\section{Central peak from a soft mode coupled to a slow relaxation}

A lattice mode whose static stiffness falls towards zero need not show a phonon frequency that falls to zero. If the mode is coupled to a variable that relaxes slowly, the fluctuation spectrum splits into phonon sidebands at finite frequency and a narrow peak at zero frequency. The weight, the width and the sideband frequency follow from a linear model with two coordinates.

\subsection{Premises and conventions}

Let $Q$ be a real, mass-weighted normal coordinate of the soft mode, so that its kinetic energy is $\dot Q^2/2$. Let $R$ be a relaxing variable with the same symmetry as $Q$, so that the product $QR$ is invariant and may enter the energy. The crystal is in its undistorted phase, where $\langle Q\rangle=\langle R\rangle=0$, and the potential energy is taken to second order:
\begin{equation}
V(Q,R)=\tfrac12\omega_\infty^2Q^2+\tfrac12\kappa R^2-gQR-fQ ,\qquad \kappa>0 .
\label{eq:V}
\end{equation}
Here $g$ is the coupling and $f$ is an external force conjugate to $Q$. The anharmonic interactions with all other phonons are represented by the effective stiffness $\omega_\infty^2$ and by a friction constant $\gamma>0$.

The coordinate $Q$ has inertia, whereas $R$ moves down its energy gradient with a mobility $L>0$:
\begin{align}
\ddot Q+\gamma\dot Q&=-\frac{\partial V}{\partial Q}+\eta(t),
\label{eq:Q}\\
\dot R&=-L\frac{\partial V}{\partial R}+\xi(t).
\label{eq:R}
\end{align}
The white noises $\eta$ and $\xi$ are independent, have zero mean, and have the strengths that make the canonical distribution at temperature $T$ stationary. The treatment is classical.

Time dependence is written as $e^{-i\omega t}$, and $\omega$ is an angular frequency. The susceptibility $\chi$ is defined by $\langle Q\rangle_\omega=\chi(\omega)f_\omega$, with $\chi''=\operatorname{Im}\chi$. The spectrum is
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\langle Q(t)Q(0)\rangle\,dt ,
\qquad
\langle Q^2\rangle=\int_{-\infty}^{\infty}S(\omega)\frac{d\omega}{2\pi}.
\label{eq:Sdef}
\end{equation}
The weight of a spectral feature means its contribution to the second integral.

\subsection{Elimination of the relaxing variable}

Averaging Eq.~\eqref{eq:R} removes the noise. With the relaxation time $\tau=1/(L\kappa)$ it becomes
\begin{equation}
\tau\langle\dot R\rangle=-\langle R\rangle+\frac{g}{\kappa}\langle Q\rangle
\quad\Longrightarrow\quad
\langle R\rangle_\omega=\frac{g}{\kappa}\,\frac{\langle Q\rangle_\omega}{1-i\omega\tau}.
\end{equation}
The average of Eq.~\eqref{eq:Q} reads
\begin{equation}
(\omega_\infty^2-\omega^2-i\gamma\omega)\langle Q\rangle_\omega-g\langle R\rangle_\omega=f_\omega .
\end{equation}
Inserting $\langle R\rangle_\omega$ and defining $\delta^2=g^2/\kappa$ gives
\begin{equation}
\frac1{\chi(\omega)}=\omega_\infty^2-\omega^2-i\gamma\omega-\frac{\delta^2}{1-i\omega\tau}.
\label{eq:chi}
\end{equation}
The quantity $\delta$ has the dimension of a frequency. At $\omega=0$ the relaxing variable follows $Q$ completely, and the static stiffness is
\begin{equation}
\omega_0^2\equiv\frac1{\chi(0)}=\omega_\infty^2-\delta^2 .
\label{eq:static}
\end{equation}
If $R$ is held fixed instead, the curvature of $V$ along $Q$ is $\omega_\infty^2$. The two stiffnesses thus belong to a free and to a clamped relaxing variable.

\subsection{Stability and the total weight}

For $f=0$ the quadratic form \eqref{eq:V} is positive definite when $\kappa>0$ and $\kappa\omega_\infty^2-g^2=\kappa\omega_0^2>0$. The undistorted phase therefore requires $\omega_0^2>0$.

The same condition governs the dynamics. Setting $s=-i\omega$, so that a free motion varies as $e^{st}$, and multiplying Eq.~\eqref{eq:chi} by $1+s\tau$ gives the characteristic polynomial
\begin{align}
P(s)&=(s^2+\gamma s+\omega_\infty^2)(1+s\tau)-\delta^2\nonumber\\
&=\tau s^3+(1+\gamma\tau)s^2+(\gamma+\omega_\infty^2\tau)s+\omega_0^2 .
\label{eq:P}
\end{align}
For $\omega_0^2>0$ all coefficients are positive. Moreover,
\begin{equation}
(1+\gamma\tau)(\gamma+\omega_\infty^2\tau)>\omega_\infty^2\tau\ge\omega_0^2\tau .
\end{equation}
These are the Routh--Hurwitz conditions for a cubic, so every root has a negative real part. Consequently $\chi(\omega)$ has no pole on the real axis or in the upper half-plane. It also falls as $\omega^{-2}$ at large $|\omega|$, and the Kramers--Kronig relation at zero frequency applies:
\begin{equation}
\chi(0)=\frac1\pi\int_{-\infty}^{\infty}\frac{\chi''(\omega)}{\omega}\,d\omega .
\label{eq:KK}
\end{equation}
The integrand is regular at $\omega=0$ because $\chi''$ is odd.

The classical fluctuation--dissipation theorem states
\begin{equation}
S(\omega)=\frac{2k_{\mathrm B}T}{\omega}\chi''(\omega).
\label{eq:FDT}
\end{equation}
Combining it with Eqs.~\eqref{eq:Sdef} and \eqref{eq:KK} yields the total weight
\begin{equation}
\langle Q^2\rangle=k_{\mathrm B}T\chi(0)=\frac{k_{\mathrm B}T}{\omega_0^2}.
\label{eq:total}
\end{equation}

To obtain the spectrum, separate the relaxation term in Eq.~\eqref{eq:chi} into real and imaginary parts:
\begin{equation}
\frac{\delta^2}{1-i\omega\tau}=\frac{\delta^2(1+i\omega\tau)}{1+\omega^2\tau^2}.
\end{equation}
Then $1/\chi=A-i\omega G$, with
\begin{equation}
A(\omega)=\omega_\infty^2-\omega^2-\frac{\delta^2}{1+\omega^2\tau^2},
\qquad
G(\omega)=\gamma+\frac{\delta^2\tau}{1+\omega^2\tau^2}.
\end{equation}
Since $\chi=(A+i\omega G)/(A^2+\omega^2G^2)$, Eq.~\eqref{eq:FDT} becomes
\begin{equation}
S(\omega)=\frac{2k_{\mathrm B}T\,G(\omega)}{A(\omega)^2+\omega^2G(\omega)^2}.
\label{eq:S}
\end{equation}

\subsection{The slow limit: central peak}

Now let $\tau\to\infty$ while $\omega_\infty$, $\delta$ and $\gamma$ stay fixed and $\omega_0^2>0$. Two frequency ranges carry different limits.

In the first range $x=\omega\tau$ is held fixed, so $\omega^2=x^2/\tau^2$ and $\gamma\omega=\gamma x/\tau$ vanish. Equation~\eqref{eq:chi} becomes
\begin{equation}
\chi\to\frac{1}{\omega_\infty^2-\delta^2/(1-ix)}
=\frac{1-ix}{\omega_0^2-ix\,\omega_\infty^2}.
\end{equation}
Subtracting $1/\omega_\infty^2$ isolates the part that depends on $x$:
\begin{equation}
\frac{1-ix}{\omega_0^2-ix\,\omega_\infty^2}-\frac1{\omega_\infty^2}
=\frac{\omega_\infty^2-\omega_0^2}{\omega_\infty^2(\omega_0^2-ix\,\omega_\infty^2)}
=\frac{\delta^2}{\omega_0^2\omega_\infty^2}\,
\frac{1}{1-ix\,\omega_\infty^2/\omega_0^2}.
\end{equation}
In terms of $\omega=x/\tau$ this is a Debye relaxation,
\begin{equation}
\chi\to\frac1{\omega_\infty^2}+\frac{\delta^2}{\omega_0^2\omega_\infty^2}\,
\frac{1}{1-i\omega/\Gamma},
\qquad
\boxed{\;\Gamma=\frac{\omega_0^2}{\tau\,\omega_\infty^2}\;}
\label{eq:Gamma}
\end{equation}
The constant $1/\omega_\infty^2$ is real and does not contribute to $\chi''$. The imaginary part of $1/(1-i\omega/\Gamma)$ is $\omega\Gamma/(\omega^2+\Gamma^2)$, so Eq.~\eqref{eq:FDT} gives a Lorentzian:
\begin{equation}
S_{\mathrm c}(\omega)=W_{\mathrm c}\,\frac{2\Gamma}{\omega^2+\Gamma^2},
\qquad
\boxed{\;W_{\mathrm c}=\frac{k_{\mathrm B}T\,\delta^2}{\omega_0^2\,\omega_\infty^2}\;}
\label{eq:Wc}
\end{equation}
The Lorentzian factor integrates to 1 with the measure $d\omega/2\pi$. Hence $W_{\mathrm c}$ is the weight of the central peak, and $\Gamma$ is its half-width at half maximum.

\subsection{The slow limit: phonon sidebands}

In the second range $\omega\neq0$ is held fixed. The relaxation term $\delta^2/(1-i\omega\tau)$ vanishes as $\tau\to\infty$, and
\begin{equation}
\chi\to\chi_{\mathrm{ph}}=\frac1{\omega_\infty^2-\omega^2-i\gamma\omega},
\qquad
S_{\mathrm{ph}}(\omega)=\frac{2k_{\mathrm B}T\gamma}{(\omega_\infty^2-\omega^2)^2+\gamma^2\omega^2}.
\label{eq:Sph}
\end{equation}
This is a damped oscillator with the clamped stiffness. Its poles also lie in the lower half-plane, so the argument that led to Eq.~\eqref{eq:total} gives the weight
\begin{equation}
W_{\mathrm{ph}}=k_{\mathrm B}T\chi_{\mathrm{ph}}(0)=\frac{k_{\mathrm B}T}{\omega_\infty^2}.
\label{eq:Wph}
\end{equation}

It remains to show that no weight is lost between the two ranges. For $|x|\le X$ the limiting denominator stays away from zero, because its real part obeys $\omega_\infty^2-\delta^2/(1+x^2)\ge\omega_0^2$. The convergence of $S/\tau$ is therefore uniform in this window, and
\begin{equation}
\int_{|\omega|<X/\tau}S\,\frac{d\omega}{2\pi}\;\to\;
W_{\mathrm c}\,\frac2\pi\arctan\frac{X\omega_\infty^2}{\omega_0^2}.
\end{equation}
For $a\le|\omega|\le b$ with fixed $0<a<b$, the spectrum converges uniformly to $S_{\mathrm{ph}}$. Choosing $X$ and $b$ large and $a$ small brings the two contributions as close as desired to $W_{\mathrm c}+W_{\mathrm{ph}}$. Their sum is
\begin{equation}
W_{\mathrm c}+W_{\mathrm{ph}}
=\frac{k_{\mathrm B}T}{\omega_\infty^2}\left(\frac{\delta^2}{\omega_0^2}+1\right)
=\frac{k_{\mathrm B}T}{\omega_\infty^2}\,\frac{\omega_\infty^2}{\omega_0^2}
=\frac{k_{\mathrm B}T}{\omega_0^2},
\label{eq:sum}
\end{equation}
which is the total weight \eqref{eq:total}. Because $S(\omega)\ge0$, the weight left in the remaining frequency intervals tends to zero.

\subsection{The same result from equilibrium statistics}

The canonical distribution gives an independent derivation. At fixed $R$ and $f=0$, completing the square in Eq.~\eqref{eq:V} shows that $Q$ is Gaussian with mean $gR/\omega_\infty^2$ and variance $k_{\mathrm B}T/\omega_\infty^2$. This variance is the sideband weight.

Inserting the conditional mean into $V$ leaves the energy of $R$ alone:
\begin{equation}
V_{\mathrm{eff}}(R)=\tfrac12\left(\kappa-\frac{g^2}{\omega_\infty^2}\right)R^2
=\tfrac12\,\kappa\,\frac{\omega_0^2}{\omega_\infty^2}\,R^2 ,
\qquad
\langle R^2\rangle=\frac{k_{\mathrm B}T\,\omega_\infty^2}{\kappa\,\omega_0^2}.
\end{equation}
The slowly moving mean position of $Q$ then has the variance
\begin{equation}
\frac{g^2}{\omega_\infty^4}\langle R^2\rangle
=\frac{g^2}{\kappa}\,\frac{k_{\mathrm B}T}{\omega_0^2\omega_\infty^2}=W_{\mathrm c}.
\end{equation}
When $Q$ follows its conditional mean, $R$ relaxes in $V_{\mathrm{eff}}$ at the rate $L\kappa\,\omega_0^2/\omega_\infty^2=\Gamma$. The central peak is thus the spectrum of the slow drift of the point about which the phonon vibrates.

\subsection{Approach to the instability}

Let $\omega_0^2$ fall towards zero at fixed $\delta$, $\gamma$ and $T$. Equation~\eqref{eq:static} gives $\omega_\infty^2=\delta^2+\omega_0^2$, hence
\begin{equation}
\boxed{\;\omega_\infty\to\delta\quad\text{as}\quad\omega_0\to0\;}
\label{eq:stop}
\end{equation}
The sideband stiffness stops at $\delta^2$ while the static stiffness vanishes.

The sideband maximum follows from the denominator of $S_{\mathrm{ph}}$. With $u=\omega^2$, its derivative is $-2(\omega_\infty^2-u)+\gamma^2$, which vanishes at
\begin{equation}
\omega_{\mathrm p}^2=\omega_\infty^2-\tfrac12\gamma^2
\;\to\;\delta^2-\tfrac12\gamma^2 ,
\qquad \gamma^2<2\delta^2 .
\label{eq:peak}
\end{equation}
Damping therefore places the maximum below $\omega_\infty$, and the maximum too stays at a finite frequency.

The fraction of the weight in the central peak and the height of that peak are
\begin{equation}
\frac{W_{\mathrm c}}{\langle Q^2\rangle}=\frac{\delta^2}{\omega_\infty^2}\to1,
\qquad
S_{\mathrm c}(0)=\frac{2W_{\mathrm c}}{\Gamma}=\frac{2k_{\mathrm B}T\,\delta^2\tau}{\omega_0^4}\to\infty .
\end{equation}
The sideband weight tends to the finite value $k_{\mathrm B}T/\delta^2$, so the divergence of $\langle Q^2\rangle$ resides in the central peak.

The critical slowing down can also be read from Eq.~\eqref{eq:P} at finite $\tau$. For small $\omega_0^2$ the root near $s=0$ balances the last two terms:
\begin{equation}
s\simeq-\frac{\omega_0^2}{\gamma+\omega_\infty^2\tau}.
\end{equation}
For $\omega_\infty^2\tau\gg\gamma$ this is $s\simeq-\Gamma$, in agreement with Eq.~\eqref{eq:Gamma}.

\subsection{Numerical illustration}

Consider a model crystal in its undistorted phase at 186 K. Its soft optical mode is coupled to a slowly reorienting defect variable of the same symmetry. The assumed parameters are $\omega_0=2$ ps$^{-1}$, $\delta=6$ ps$^{-1}$, $\gamma=1$ ps$^{-1}$ and $\tau=1$ ns.

Equation~\eqref{eq:static} gives the clamped frequency $\omega_\infty=\sqrt{\omega_0^2+\delta^2}=6.32$ ps$^{-1}$. The sideband maximum \eqref{eq:peak} lies at 6.28 ps$^{-1}$. The weights, in amu\,\AA$^2$, are
\begin{equation}
W_{\mathrm c}=34.8,\qquad
W_{\mathrm{ph}}=3.87,\qquad
\langle Q^2\rangle=38.7 .
\end{equation}
The central peak holds 90.0 percent of the total weight. Its half-width is $\Gamma=0.100$ ns$^{-1}$, or $\Gamma/2\pi=15.9$ MHz. The slow root of the full cubic \eqref{eq:P} gives a rate of 0.0999978 ns$^{-1}$, compared with 0.100000 ns$^{-1}$ from the slow limit.

Now reduce the assumed static frequency to $\omega_0=1$ ps$^{-1}$ and keep the other parameters. The half-width drops to 0.0270 ns$^{-1}$, a reduction by a factor of 3.70. The sideband maximum moves to 6.04 ps$^{-1}$, a decrease of 3.87 percent. Its limit at the instability of the model is 5.96 ps$^{-1}$.

The static frequency $\omega_0$ is varied in the figure, which shows the total weight and its two slow-limit parts at fixed $T=186$ K and $\delta=6$ ps$^{-1}$. The central peak and the sidebands have equal weight at $\omega_0=\delta$. Towards smaller $\omega_0$ the sideband weight levels off, while the central peak takes over the growth of $\langle Q^2\rangle$.

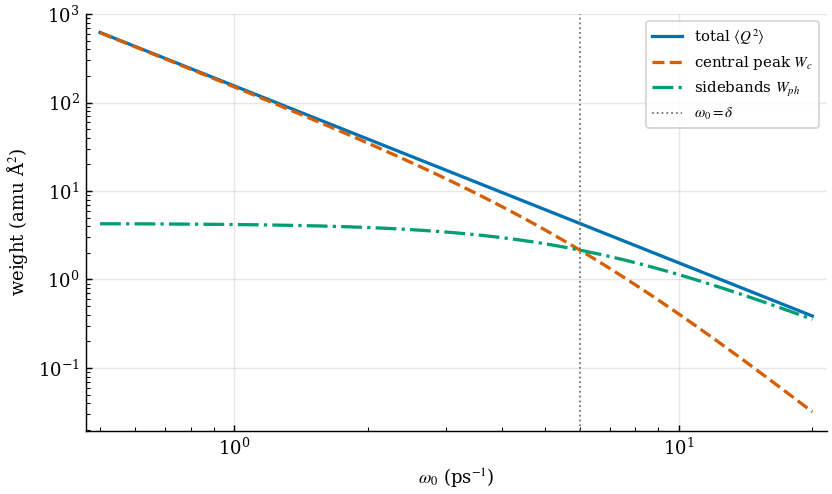

